\section*{One sheet of ions and the factor of two}

\textbf{Student:} A wafer in an AsH$_3$ plasma is stepped to $-V_0$, and the electrons leave a layer of thickness $s_0$ next to it. The voltage across the layer is $V_0$, so the field at the wafer should be $V_0/s_0$. Why do you write twice that?

\textbf{Lecturer:} Your division gives the mean field over the layer. The field at the wafer is a different quantity, and one sheet of charge is enough to show it. First the premises. The geometry is planar, with $x=0$ at the wafer surface and $x$ increasing into the plasma. The positive ions are singly charged, have uniform density $n_0$ and do not move. There are no negative ions. The step expels all electrons from $0<x<s$, while the plasma beyond $s$ stays neutral, field-free and at potential zero. The wafer surface is at $\phi(0)=-V_0$.

\textbf{Student:} That leaves a slab of ions, not a sheet.

\textbf{Lecturer:} Now compress the slab. It holds a charge per area
\begin{equation}
\Sigma = e n_0 s , \qquad e>0 .
\label{charge}
\end{equation}
Put all of it on one sheet at the slab's centre of charge,
\begin{equation}
\bar x = \frac{1}{s}\int_0^s x\,dx = \frac{s}{2} .
\label{centre}
\end{equation}
The field to the right of the sheet is zero. By Gauss's law $E_x$ jumps by $\Sigma/\varepsilon_0$ across the sheet, so to its left $E_x=-\Sigma/\varepsilon_0$. The minus sign means that the field points towards the wafer. I call its magnitude there $E_{\mathrm w}$.

\textbf{Student:} So you have a parallel-plate capacitor: the ion sheet is one plate and the wafer surface is the other.

\textbf{Lecturer:} Yes, and its gap is $s/2$, not $s$. The constant field times the gap must equal the applied voltage:
\begin{equation}
V_0 = \frac{e n_0 s}{\varepsilon_0}\,\frac{s}{2} .
\label{onesheet}
\end{equation}
The positive solution for $s$, and the field that belongs to it, are
\begin{equation}
s_0=\sqrt{\frac{2\varepsilon_0 V_0}{e n_0}}, \qquad
E_{\mathrm w}=\frac{e n_0 s_0}{\varepsilon_0}=\frac{V_0}{s_0/2}=\frac{2V_0}{s_0} .
\label{result}
\end{equation}
The factor of two is the half-width gap.

\textbf{Student:} Give me numbers before I argue.

\textbf{Lecturer:} Take $V_0$ = 500 V and $n_0$ = 10¹⁷ m$^{-3}$. Then $s_0$ is 0.743 mm and $E_{\mathrm w}$ is 1.35 V/$\mu$m. The mean field, your $V_0/s_0$, is 0.673 V/$\mu$m.

\textbf{Student:} Here is my argument. You chose the midpoint because it gives the answer you wanted. I could put the sheet at the outer edge.

\textbf{Lecturer:} Then let us see what that does. Put the sheet at $x=as$ with $0<a\le 1$ and keep the charge $e n_0 s$. The voltage condition becomes $V_0=a\,e n_0 s^2/\varepsilon_0$, which gives
\begin{equation}
s=\sqrt{\frac{\varepsilon_0 V_0}{a\,e n_0}}, \qquad
E_{\mathrm w}=\frac{V_0}{a s} .
\label{fraction}
\end{equation}
Your choice $a=1$ does give $E_{\mathrm w}=V_0/s$, but with a thickness of 0.526 mm and a field of 0.951 V/$\mu$m. Both are smaller than the values for $a=1/2$ by a factor $\sqrt2$. You have described a layer whose ions all sit at its outer edge. A uniform slab has its centre of charge at $a=1/2$, by equation (\ref{centre}).

\textbf{Student:} Why should the centre of charge be what counts? The real charge is spread out.

\textbf{Lecturer:} Let the layer have any charge density $\rho(x)$ between $0$ and $s$, with no field at $s$. Gauss's law gives
\begin{equation}
E_x(x)=-\frac{1}{\varepsilon_0}\int_x^s \rho(x')\,dx' .
\label{gauss}
\end{equation}
Since $\phi(s)=0$, the wafer potential is $\phi(0)=\int_0^s E_x\,dx$. Exchange the order of the two integrations. A charge at $x'$ then contributes over the whole distance from $0$ to $x'$, so
\begin{equation}
V_0=\frac{1}{\varepsilon_0}\int_0^s x'\rho(x')\,dx'
=\frac{\Sigma\,\bar x}{\varepsilon_0},
\qquad
E_{\mathrm w}=\frac{\Sigma}{\varepsilon_0}=\frac{V_0}{\bar x} .
\label{moment}
\end{equation}
Here $\Sigma$ is the total charge per area and $\bar x$ its centre. Two layers that share $\Sigma$ and $\bar x$ therefore share the voltage and the wall field. The single sheet and the uniform slab share both for every $s$.

\textbf{Student:} Then solve the slab itself, so that I can compare.

\textbf{Lecturer:} Set $\rho=e n_0$ in equation (\ref{gauss}) and integrate from the edge, where $\phi=0$:
\begin{equation}
E_x(x)=-\frac{e n_0}{\varepsilon_0}(s-x), \qquad
\phi(x)=-\frac{e n_0}{2\varepsilon_0}(s-x)^2 .
\label{slab}
\end{equation}
The condition $\phi(0)=-V_0$ returns the same $s_0$, and $|E_x(0)|$ returns the same $2V_0/s_0$. The field falls linearly from its wall value to zero, so its mean is half the wall value. That is where your $V_0/s_0$ belongs.

\textbf{Student:} But the potentials inside cannot agree. Yours is a straight line up to the sheet and flat afterwards.

\textbf{Lecturer:} They differ inside. We can improve the model without disturbing the result. Cut the slab into $N$ equal cells and put the charge of each cell, $e n_0 s/N$, on a sheet at the cell's midpoint $x_j=(j-\tfrac12)s/N$. At a cell edge $X_p=ps/N$, each sheet farther out contributes its field times its distance from $X_p$:
\begin{equation}
-\phi(X_p)=\frac{e n_0 s}{\varepsilon_0 N}\sum_{j=p+1}^{N}(x_j-X_p)
=\frac{e n_0}{2\varepsilon_0}(s-X_p)^2 .
\label{cells}
\end{equation}
The sum follows from $\sum_{i=1}^{M}(i-\tfrac12)=M^2/2$ with $M=N-p$. This is the slab potential at every cell edge, for every $N\ge1$. With $N=1$ the edges are the wafer and the sheath boundary, which are the two places the result needs.

\textbf{Student:} Show me one and two sheets beside the slab.

\textbf{Lecturer:} These are the values of $-\phi$ in volts at $s=s_0$:

\begin{center}
\begin{tabular}{lccc}
\hline
Position & One sheet & Two sheets & Uniform slab \\
\hline
$x=0$ & 500 & 500 & 500 \\
$x=s_0/4$ & 250 & 250 & 281 \\
$x=s_0/2$ & 0 & 125 & 125 \\
$x=s_0$ & 0 & 0 & 0 \\
\hline
\end{tabular}
\end{center}

The second sheet adds a cell edge at $s_0/2$, and the potential there now agrees with the slab. The first and last rows agree in all three columns.

All three curves leave the wafer with the same slope, which is the shared wall field $E_{\mathrm w}$. They show $-\phi$ across the layer for one sheet, two sheets and the uniform slab, with $V_0$ = 500 V and $n_0$ = 10¹⁷ m$^{-3}$ held fixed. Between the cell edges the sheet models run below the slab's parabola, and the second sheet brings the line closer to it.

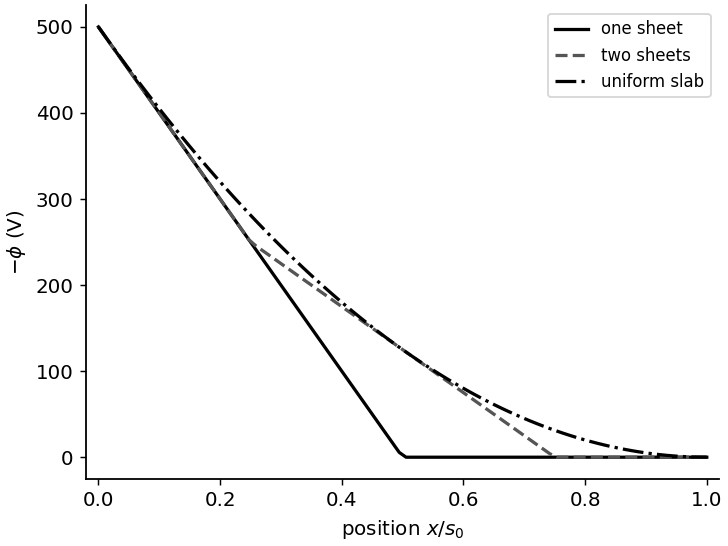

\textbf{Student:} You never used the mass of an arsenic-bearing ion. Doesn't the gas matter?

\textbf{Lecturer:} The ions are held still, so no equation of motion was needed and no mass entered. Under these premises the gas enters through the ion charge and $n_0$. For the dose, count the uncovered ions: $n_0s_0$ is 74.3 per $\mu$m$^2$. If each carries one arsenic atom and all of them later reach the wafer and stay there, that number is their contribution to the arsenic dose.

\textbf{Student:} Last try. If I double the voltage, the wall field doubles, because it is $2V_0/s_0$.

\textbf{Lecturer:} The thickness changes too. Eliminate it from equation (\ref{result}):
\begin{equation}
E_{\mathrm w}=\sqrt{\frac{2 e n_0 V_0}{\varepsilon_0}} .
\label{scaling}
\end{equation}
At fixed $n_0$, doubling $V_0$ multiplies the wall field, the thickness and the number of uncovered ions by $\sqrt2$ each. In the capacitor picture, the plates carry more charge and also stand farther apart, and the product of the two factors doubles the voltage.